# Which static $U$ belongs to a frequency-dependent $U(\omega)$, and why should the bands narrow as well?

I have a screened on-site interaction $U(\omega)$ that goes from a small value at $\omega=0$ to a large bare value $V$ at high frequency, with a plasmon pole in between. A Hubbard model or a DFT+U calculation takes a single number. Can I insert $U(0)$ and leave everything else alone, or do the hoppings have to change too? I would like to see the derivation, and then numbers for a model of an SrVO₃-like metal with an assumed plasmon energy of 15 eV.

---

## Answer

When the screening is fast compared with the low-energy motion of the electrons, use $U_0=U(0)$ and also multiply every intersite hopping by

$$Z_B=\exp\left[\frac1\pi\int_0^\infty\frac{\operatorname{Im}U(\nu)}{\nu^2}\,d\nu\right].$$

The eight problems below derive this, find the leading corrections and apply it to your model.

**Model and conventions.** Set $\hbar=1$, so that frequencies are energies, and work at zero temperature. The operator $c_{im\sigma}$ removes an electron of spin $\sigma$ from orbital $m$ on site $i$, and $N_i$ counts all electrons on that site. Each site has its own screening boson $b_i$, the plasmon, of frequency $\omega_0$. It couples to $N_i$ with a real strength $\lambda$:

$$H=T+\sum_i\Big[\varepsilon N_i+\frac V2N_i(N_i-1)+\omega_0b_i^\dagger b_i+\lambda N_i(b_i+b_i^\dagger)\Big],$$

$$T=\sum_{i\ne j}\sum_{mm'\sigma}t_{ij}^{mm'}c_{im\sigma}^\dagger c_{jm'\sigma}.$$

Here $\varepsilon$ is the site energy and $V$ the bare repulsion, taken equal for all pairs of spin orbitals on a site. The dimensionless coupling is $g=\lambda/\omega_0$. Time dependence is $e^{-i\omega t}$, and $U(\omega)$ is the retarded function, with $\omega$ meaning $\omega+i0$.

### Problem 1. The interaction carried by the boson

*Find the total on-site interaction $U(\omega)$, its limits and its imaginary part.*

**Solution.** Drop the site index and put $x=b+b^\dagger$. The Heisenberg equation $\dot b=-i(\omega_0b+\lambda N)$ and its adjoint give

$$\dot x=-i\omega_0(b-b^\dagger),\qquad \ddot x=-\omega_0^2x-2\lambda\omega_0N.$$

A charge oscillating at frequency $\omega$ therefore drives the displacement

$$x(\omega)=\frac{2\lambda\omega_0}{\omega^2-\omega_0^2}\,N(\omega).$$

An electron on the site feels the potential energy $\lambda x$. Adding this to the instantaneous repulsion gives

$$U(\omega)=V+\frac{2\lambda^2\omega_0}{\omega^2-\omega_0^2}=V+\lambda^2\left[\frac1{\omega-\omega_0}-\frac1{\omega+\omega_0}\right].\tag{1}$$

At high frequency $U\to V$, and at zero frequency $U(0)=V-2\lambda^2/\omega_0$. With $\operatorname{Im}(y+i0)^{-1}=-\pi\delta(y)$, the imaginary part at positive frequency is

$$\operatorname{Im}U(\nu)=-\pi\lambda^2\,\delta(\nu-\omega_0),\qquad \nu>0.\tag{2}$$

It is negative in the retarded convention, which fixes the sign in the exponent of $Z_B$.

### Problem 2. Removing the linear coupling

*Apply the Lang–Firsov transformation $\tilde H=e^SHe^{-S}$ with $S=g\sum_iN_i(b_i^\dagger-b_i)$, and read off the static interaction.*

**Solution.** Since $S^\dagger=-S$, the transformation is unitary and preserves the spectrum. It leaves $N_i$ unchanged. Use

$$e^SAe^{-S}=A+[S,A]+\tfrac12[S,[S,A]]+\dots$$

For the boson, $[S,b_i]=-gN_i$ commutes with $S$, so the series stops. For the electron, $[N_i,c_{im\sigma}]=-c_{im\sigma}$, so each commutator brings one more factor $-g(b_i^\dagger-b_i)$ and the series sums to an exponential:

$$b_i\to b_i-gN_i,\qquad c_{im\sigma}\to c_{im\sigma}X_i,\qquad X_i=e^{-g(b_i^\dagger-b_i)}.$$

On one site the boson terms become

$$\omega_0(b^\dagger-gN)(b-gN)+\lambda N(b+b^\dagger-2gN)=\omega_0b^\dagger b-\frac{\lambda^2}{\omega_0}N^2,$$

because the terms linear in $b+b^\dagger$ cancel for $g=\lambda/\omega_0$. Now split $N^2=N(N-1)+N$. The first part changes the pair interaction and the second shifts the level:

$$U_0=V-\frac{2\lambda^2}{\omega_0},\qquad \varepsilon_0=\varepsilon-\frac{\lambda^2}{\omega_0}.\tag{3}$$

The transformed Hamiltonian is

$$\tilde H=\tilde T+\sum_i\Big[\varepsilon_0N_i+\frac{U_0}2N_i(N_i-1)+\omega_0b_i^\dagger b_i\Big],\tag{4}$$

$$\tilde T=\sum_{i\ne j}\sum_{mm'\sigma}t_{ij}^{mm'}c_{im\sigma}^\dagger c_{jm'\sigma}\,X_i^\dagger X_j.$$

No approximation has been made so far. For an isolated site the lowest energy with $N$ electrons is $E_N=\varepsilon_0N+\tfrac12U_0N(N-1)$, so

$$E_{N+1}+E_{N-1}-2E_N=U_0=U(0).$$

The static limit of (1) is thus the charging energy of a site whose boson has relaxed. The coupling has moved into the hopping: an electron that goes from $j$ to $i$ displaces the oscillators on both sites.

### Problem 3. The antiadiabatic limit

*On a finite lattice with a fixed number of electrons, let $\omega_0\to\infty$ at fixed $g$, $U_0$, $\varepsilon_0$ and hoppings. Find the low-energy Hamiltonian.*

**Solution.** In this limit $V=U_0+2g^2\omega_0$ grows together with $\omega_0$, so no condition $V\ll\omega_0$ is imposed. Write (4) as

$$\tilde H=\omega_0\sum_ib_i^\dagger b_i+H'.$$

The operators $X_i$ are unitary and the electronic Hilbert space is finite, so $H'$ is bounded, with a bound independent of $\omega_0$. The spectrum therefore separates into groups of levels near $0,\omega_0,2\omega_0,\dots$ By degenerate perturbation theory, the lowest group is described by the average of $H'$ in the boson vacuum, with corrections of order $1/\omega_0$.

The Baker–Campbell–Hausdorff formula, with $[b,b^\dagger]=1$, puts $X$ in normal order and gives its matrix elements:

$$X=e^{-g^2/2}e^{-gb^\dagger}e^{gb},\qquad \langle n|X|0\rangle=e^{-g^2/2}\frac{(-g)^n}{\sqrt{n!}}.\tag{5}$$

For $X^\dagger$, replace $g$ by $-g$. A hop involves two different oscillators, so its vacuum average is a product of two factors $e^{-g^2/2}$:

$$Z_B=\langle0|X_i^\dagger X_j|0\rangle=e^{-\lambda^2/\omega_0^2}.\tag{6}$$

The low-energy Hamiltonian is

$$\boxed{H_{\rm eff}=Z_BT+\sum_i\Big[\varepsilon_0N_i+\frac{U_0}2N_i(N_i-1)\Big]}\tag{7}$$

Every intersite hopping gets the same factor, whatever its range or orbital indices, so the band dispersions of $T$ are multiplied by $Z_B$. An on-site term such as a crystal-field splitting would keep its value, because it carries $X_i^\dagger X_i=1$.

Eliminating $\lambda$ between (3) and (6) gives

$$Z_B=\exp\left[-\frac{V-U_0}{2\omega_0}\right].\tag{8}$$

Two interactions with the same $U_0$ can therefore lead to different low-energy models. For the hoppings to stay nearly unchanged, $\omega_0$ must be large compared with the screened-away part $V-U_0$, which is a separate condition from the antiadiabatic one.

### Problem 4. Where the spectral weight goes

*Find the spectrum for adding an electron to an empty isolated site. Then relate the low-energy spectral function of the lattice to that of $H_{\rm eff}$.*

**Solution.** Normalize the spectral function $A(\omega)$ of one spin orbital, addition and removal together, to unit area. In the transformed picture the physical electron is created by $c^\dagger X^\dagger$. Acting on the empty site, it produces states with one electron and $n$ bosons, of energy $\varepsilon_0+n\omega_0$. By (5),

$$A(\omega)=\sum_{n=0}^\infty P_n\,\delta(\omega-\varepsilon_0-n\omega_0),\qquad P_n=e^{-g^2}\frac{g^{2n}}{n!}.\tag{9}$$

The $P_n$ form a Poisson distribution with sum 1 and mean $g^2$. The main line has weight $P_0=Z_B$, and the plasmon satellites share the remainder. The centroid is $\varepsilon_0+g^2\omega_0=\varepsilon$, so the satellites compensate the downward shift of the main line.

On the lattice, in the limit of Problem 3, each low-energy state is an eigenstate of $H_{\rm eff}$ times the boson vacuum. A matrix element of $cX$ between two such states is $e^{-g^2/2}$ times the matrix element of $c$. Squaring gives

$$A_{\rm low}(k,\omega)=Z_B\,A_{\rm eff}(k,\omega).\tag{10}$$

The same factor thus narrows the band and reduces its weight. The missing weight $1-Z_B$ belongs to final states with at least one boson. If $H_{\rm eff}$ has a quasiparticle pole of residue $Z_{\rm eff}$, the physical electron has the residue $Z_BZ_{\rm eff}$.

### Problem 5. The corresponding DFT+U energy

*Evaluate (7) in a Slater determinant. Take as a premise that the density functional represents this subspace by the unscaled hopping energy $\langle T\rangle$ plus $\varepsilon_0\bar N_i+\tfrac12U_0\bar N_i(\bar N_i-1)$ on each site, where $\bar N_i=\langle N_i\rangle$. Find the correction that must be added.*

**Solution.** Let $\rho_i$ be the one-particle density matrix of the spin orbitals on site $i$, so that $\operatorname{Tr}\rho_i=\bar N_i$. Wick's theorem gives a direct and an exchange term:

$$\langle N_i(N_i-1)\rangle=\bar N_i^2-\operatorname{Tr}\rho_i^2.$$

Subtracting the part $\bar N_i(\bar N_i-1)$ that is already counted leaves $\operatorname{Tr}(\rho_i-\rho_i^2)$. The level terms cancel, and the hopping terms differ by $(Z_B-1)\langle T\rangle$. Hence

$$E=E_{\rm DFT}+\frac{U_0}2\sum_i\operatorname{Tr}(\rho_i-\rho_i^2)+(Z_B-1)\langle T\rangle.\tag{11}$$

The first correction is the rotationally invariant DFT+U term with the static interaction. The second is the one you would omit by inserting $U(0)$ and changing nothing else.

Apart from the level term, which is constant at fixed electron number, (7) can also be written as

$$Z_B\Big[T+\frac{U_0}{2Z_B}\sum_iN_i(N_i-1)\Big].$$

A model with unscaled hoppings and the larger interaction $U_0/Z_B$ therefore has the same eigenstates as $H_{\rm eff}$. Its excitation energies at fixed electron number are too large by the factor $1/Z_B$.

### Problem 6. A general screening spectrum

*Give each site many independent modes, with frequencies $\omega_\alpha$ and couplings $\lambda_\alpha$. Express $U_0$ and $Z_B$ through $U(\omega)$ alone.*

**Solution.** Each mode responds as in Problem 1, so

$$U(\omega)=V+\sum_\alpha\frac{2\lambda_\alpha^2\omega_\alpha}{\omega^2-\omega_\alpha^2},\qquad \operatorname{Im}U(\nu)=-\pi\sum_\alpha\lambda_\alpha^2\,\delta(\nu-\omega_\alpha)$$

for $\nu>0$. The Lang–Firsov generators of different modes commute. The energy shifts therefore add and the vacuum overlaps multiply:

$$U_0=V-2\sum_\alpha\frac{\lambda_\alpha^2}{\omega_\alpha},\qquad \ln Z_B=-\sum_\alpha\frac{\lambda_\alpha^2}{\omega_\alpha^2}.$$

Any sum $\sum_\alpha\lambda_\alpha^2f(\omega_\alpha)$ equals $-\pi^{-1}\int_0^\infty\operatorname{Im}U(\nu)f(\nu)\,d\nu$. Taking $f=1/\nu$ and $f=1/\nu^2$ gives

$$\boxed{U_0=V+\frac2\pi\int_0^\infty\frac{\operatorname{Im}U(\nu)}{\nu}\,d\nu,\qquad Z_B=\exp\left[\frac1\pi\int_0^\infty\frac{\operatorname{Im}U(\nu)}{\nu^2}\,d\nu\right]}\tag{12}$$

Inserting (2) recovers (3) and (6), and $\operatorname{Im}U\le0$ implies $Z_B\le1$. The argument of Problem 3 carries over if every mode is antiadiabatic, that is, if the lower edge of the spectrum is high compared with the hoppings and $U_0$.

If your data are on the imaginary axis, no analytic continuation is needed. The mode sum gives

$$U(i\xi)-U_0=\sum_\alpha\frac{2\lambda_\alpha^2}{\omega_\alpha}\,\frac{\xi^2}{\xi^2+\omega_\alpha^2}.$$

Divide by $\xi^2$ and use $\int_0^\infty d\xi/(\xi^2+\omega_\alpha^2)=\pi/(2\omega_\alpha)$ to obtain

$$\ln Z_B=-\frac1\pi\int_0^\infty\frac{U(i\xi)-U_0}{\xi^2}\,d\xi.\tag{13}$$

To see what the width of a plasmon does, define

$$p(\nu)=-\frac{2\operatorname{Im}U(\nu)}{\pi\nu\,(V-U_0)}.$$

This function is non-negative, and by (12) it has unit area. In terms of averages over $p$,

$$\ln Z_B=-\frac{V-U_0}2\left\langle\frac1\nu\right\rangle\le-\frac{V-U_0}{2\langle\nu\rangle},\tag{14}$$

where the last step is Jensen's inequality for the convex function $1/\nu$. At fixed $V-U_0$ and fixed mean frequency, a single sharp mode gives the largest $Z_B$, and broadening narrows the band further.

### Problem 7. Corrections at finite plasmon frequency

*Return to one mode and take one orbital per site. (a) Find the correction of order $1/\omega_0$ for a single electron in an otherwise empty band $\epsilon_k$ of $T$. (b) For two electrons on two sites with hopping $-t$ and $U_0>0$, find the singlet–triplet gap to second order in $t$.*

**Solution.** By (5), a hop leaves a Poisson distribution of bosons on each of its two sites. The probability of creating $n$ bosons in total is

$$w_n=\sum_{r=0}^nP_rP_{n-r}=Z_B^2\frac{(2g^2)^n}{n!}.$$

Define also

$$\Phi(y)=\sum_{n=1}^\infty\frac{y^n}{n\,n!}.$$

**(a)** In second order the electron hops $j\to i\to l$ through a state with $n\ge1$ bosons. To leading order the energy denominator is $-n\omega_0$. There are two kinds of path.

- If $l=j$, the second hop can absorb the bosons on both sites. The path has weight $w_n$, and the sum over $n$ gives $-Z_B^2\Phi(2g^2)/\omega_0$.
- If $l\ne j$, the second hop does not act on oscillator $j$, and the first did not act on oscillator $l$. Both must stay in their ground states, which gives a factor $Z_B$, and all $n$ bosons sit on $i$. The weight is $Z_BP_n$, and the sum gives $-Z_B^2\Phi(g^2)/\omega_0$.

The hopping products of all two-step paths, with their Bloch phases, add up to $\epsilon_k^2$. The returning paths contribute $M_2=\sum_j|t_{ij}|^2$ to this sum. Therefore $E_k=\varepsilon_0+Z_B\epsilon_k+\delta E_k$, with

$$\delta E_k=-\frac{Z_B^2}{\omega_0}\Big[M_2\,\Phi(2g^2)+(\epsilon_k^2-M_2)\,\Phi(g^2)\Big].\tag{15}$$

The correction is even in $\epsilon_k$. For a band with edges at $\pm W/2$ it moves both edge states equally, so their separation remains $Z_BW$ at this order.

**(b)** The Pauli principle blocks hopping in the triplet, which stays at $2\varepsilon_0$. The singlet with one electron on each site couples to each of the two doubly occupied states with amplitude $-\sqrt2\,t$, times the boson overlap. An intermediate state with $n$ bosons lies higher by $U_0+n\omega_0$. The singlet is therefore lowered by

$$J=4t^2\sum_{n=0}^\infty\frac{w_n}{U_0+n\omega_0}=\frac{4Z_B^2t^2}{U_0}(1+\eta),\tag{16}$$

$$\eta=\sum_{n=1}^\infty\frac{(2g^2)^n}{n!}\,\frac{U_0}{U_0+n\omega_0}<\frac{U_0}{\omega_0}\,\Phi(2g^2).$$

The term $n=0$ is the result of $H_{\rm eff}$ at this order, and $\eta$ vanishes in the antiadiabatic limit. In the opposite limit, $\omega_0\to0$ at fixed $g$ and $U_0$, the sum rule $\sum_nw_n=1$ gives $J=4t^2/U_0$ with the unscaled hopping.

### Problem 8. A model of an SrVO₃-like metal

*Take three $t_{2g}$ orbitals on a simple cubic lattice of unit spacing. Each hops to its nearest neighbours within its own plane, so that $\epsilon_k^{xy}=-2t(\cos k_x+\cos k_y)$, and likewise for $yz$ and $zx$. The assumed parameters are $\omega_0$ = 15 eV, $V$ = 14 eV, $\lambda$ = 9 eV and $t$ = 0.3 eV, so all results belong to this model and are not data on the compound.*

*(a) Find the static model. (b) Spread the plasmon so that $p(\nu)$ is uniform between $\omega_0-\Delta$ and $\omega_0+\Delta$, with an assumed $\Delta$ = 5 eV and the same $V$ and $U_0$. (c) For the sharp plasmon, evaluate the corrections and compare with a numerical diagonalization on two sites.*

**Solution. (a)** The coupling is $g^2$ = 0.360. The plasmon screens away $2\lambda^2/\omega_0$ = 10.8 eV of the bare repulsion, and the unscaled bandwidth is $W=8t$ = 2.40 eV. Equations (3), (6) and (9) give:

| Quantity | Value |
|---|---|
| Static interaction $U_0$ | 3.20 eV |
| Narrowing factor $Z_B$ | 0.698 |
| Narrowed bandwidth $Z_BW$ | 1.67 eV |
| Band-mass factor $1/Z_B$ | 1.43 |
| Ratio $U_0/W$ without narrowing | 1.33 |
| Ratio $U_0/(Z_BW)$ with narrowing | 1.91 |
| Total satellite weight $1-Z_B$ | 0.302 |
| First satellite of an isolated site, $P_1$ | 0.251 |

The mass factor refers to the hopping term of (7), before any effect of $U_0$. To obtain the same eigenstates with the unscaled bands, you would need the interaction $U_0/Z_B$ = 4.59 eV.

**(b)** A uniform $p=1/(2\Delta)$ means $\operatorname{Im}U=-\pi(V-U_0)\nu/(4\Delta)$ inside the window and zero outside. Equation (14) gives

$$\ln Z_B=-\frac{V-U_0}{4\Delta}\ln\frac{\omega_0+\Delta}{\omega_0-\Delta}.$$

The result is $Z_B$ = 0.688, lower than the sharp-plasmon value by 1.4 %, in the direction required by Jensen's inequality.

**(c)** The ratios that control the corrections are $W/\omega_0$ = 0.16 and $U_0/\omega_0$ = 0.21. A single electron stays in its own orbital, so (15) applies to each band with $M_2=4t^2$. The shift is largest at the band edges, where it is downward by 24 meV, or 1.4 % of the narrowed width. For a bond with one active orbital per site, (16) gives $\eta$ = 0.16.

For the diagonalization, use the untransformed $H$ on such a bond, with the modes $a=(b_1-b_2)/\sqrt2$ and $s=(b_1+b_2)/\sqrt2$. The coupling becomes

$$\frac\lambda{\sqrt2}\Big[(N_1-N_2)(a+a^\dagger)+(N_1+N_2)(s+s^\dagger)\Big].$$

The mode $s$ sees the conserved total charge, and in its ground state it contributes $-\lambda^2(N_1+N_2)^2/(2\omega_0)$. For one electron, with Pauli matrices acting on the site index and energies measured from $\varepsilon_0$, this leaves

$$H_1=\omega_0a^\dagger a+\frac\lambda{\sqrt2}\sigma_z(a+a^\dagger)-t\sigma_x+\frac{\lambda^2}{2\omega_0}.$$

For the two-electron singlets, order the states as both electrons on site 1, one on each site, both on site 2. With $Q=\sqrt2\,\lambda(a+a^\dagger)$ and energies measured from the triplet,

$$H_2=\omega_0a^\dagger a+\begin{pmatrix}V+Q&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&V-Q\end{pmatrix}.$$

Both matrices are diagonalized with the lowest twenty oscillator states.

A static two-site model with hopping $-\tau$ has the bonding–antibonding splitting $2\tau$. Its singlet couples to the even combination of doubly occupied states with amplitude $-2\tau$, so its singlet–triplet gap is $\sqrt{U_0^2/4+4\tau^2}-U_0/2$. Setting $\tau=t$ or $\tau=Z_Bt$ gives the first two rows:

| Treatment | One-electron splitting (meV) | Singlet–triplet gap (meV) |
|---|---|---|
| $U_0$ with unscaled hopping | 600.0 | 108.8 |
| $H_{\rm eff}$, equation (7) | 418.6 | 53.9 |
| Second order, (15) and (16) | 418.6 | 63.3 |
| Diagonalization of $H_1$ and $H_2$ | 418.5 | 62.3 |

Keeping the unscaled hopping overestimates the splitting by 43 % and the gap by 75 %. The Hamiltonian (7) reproduces the splitting to better than one part in a thousand. It underestimates the gap by 14 %, and including the virtual plasmons through (16) removes most of that difference. Raising $\omega_0$ by a factor of 100 at fixed $g$ and $U_0$ brings the diagonalized gap to 54.0 meV, close to the value from $H_{\rm eff}$, as Problem 3 requires.

The gap falls smoothly from near the unscaled-hopping value of 108.8 meV for a slow plasmon to the $H_{\rm eff}$ value of 53.9 meV for a fast one, and the model with its plasmon at 15 eV lies much closer to the fast limit. The figure shows the diagonalized gap and the second-order result (16) against $\omega_0$ at fixed $g^2$ = 0.360, $U_0$ = 3.20 eV and $t$ = 0.3 eV. Since $U(0)$ is the same all along the curves, it cannot by itself determine the gap.

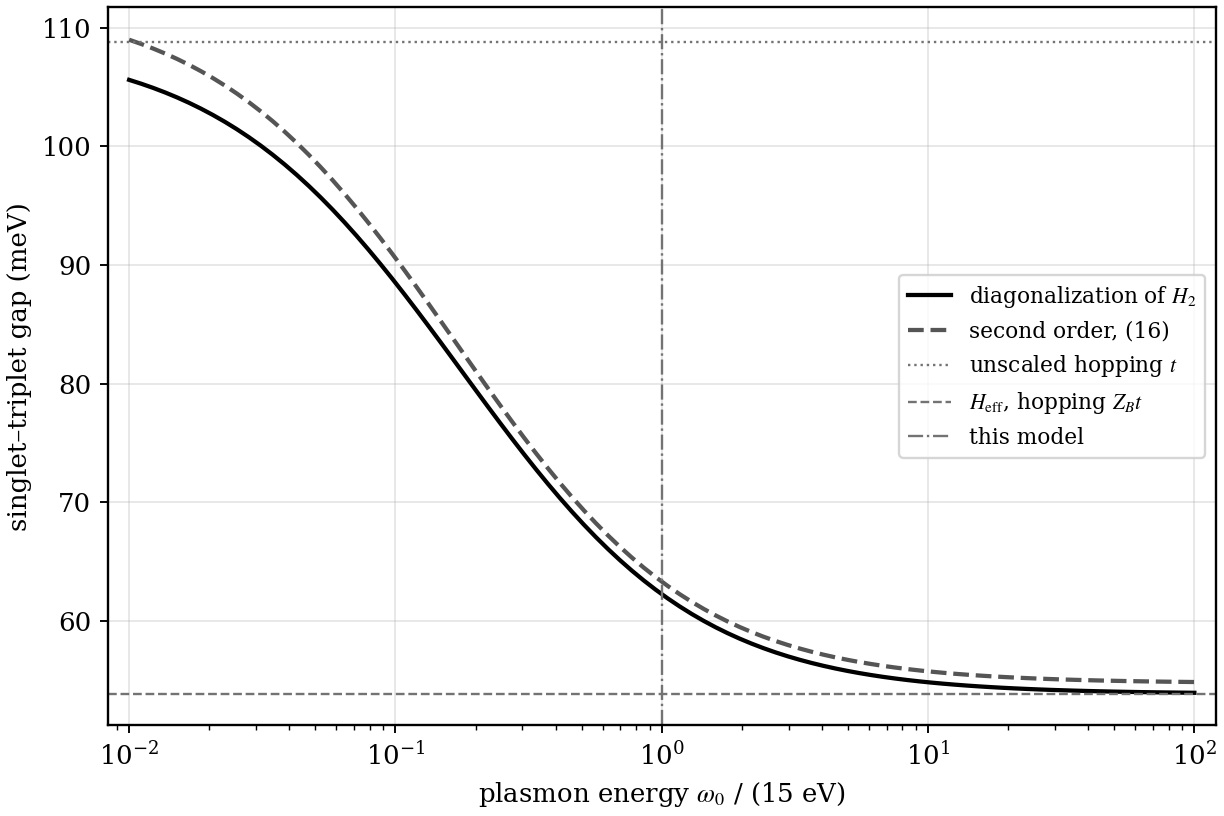

For this model with its plasmon at 15 eV, the static Hamiltonian of the antiadiabatic limit therefore has $U_0$ = 3.20 eV and all hoppings multiplied by $Z_B$ = 0.698, which narrows the band from 2.40 eV to 1.67 eV.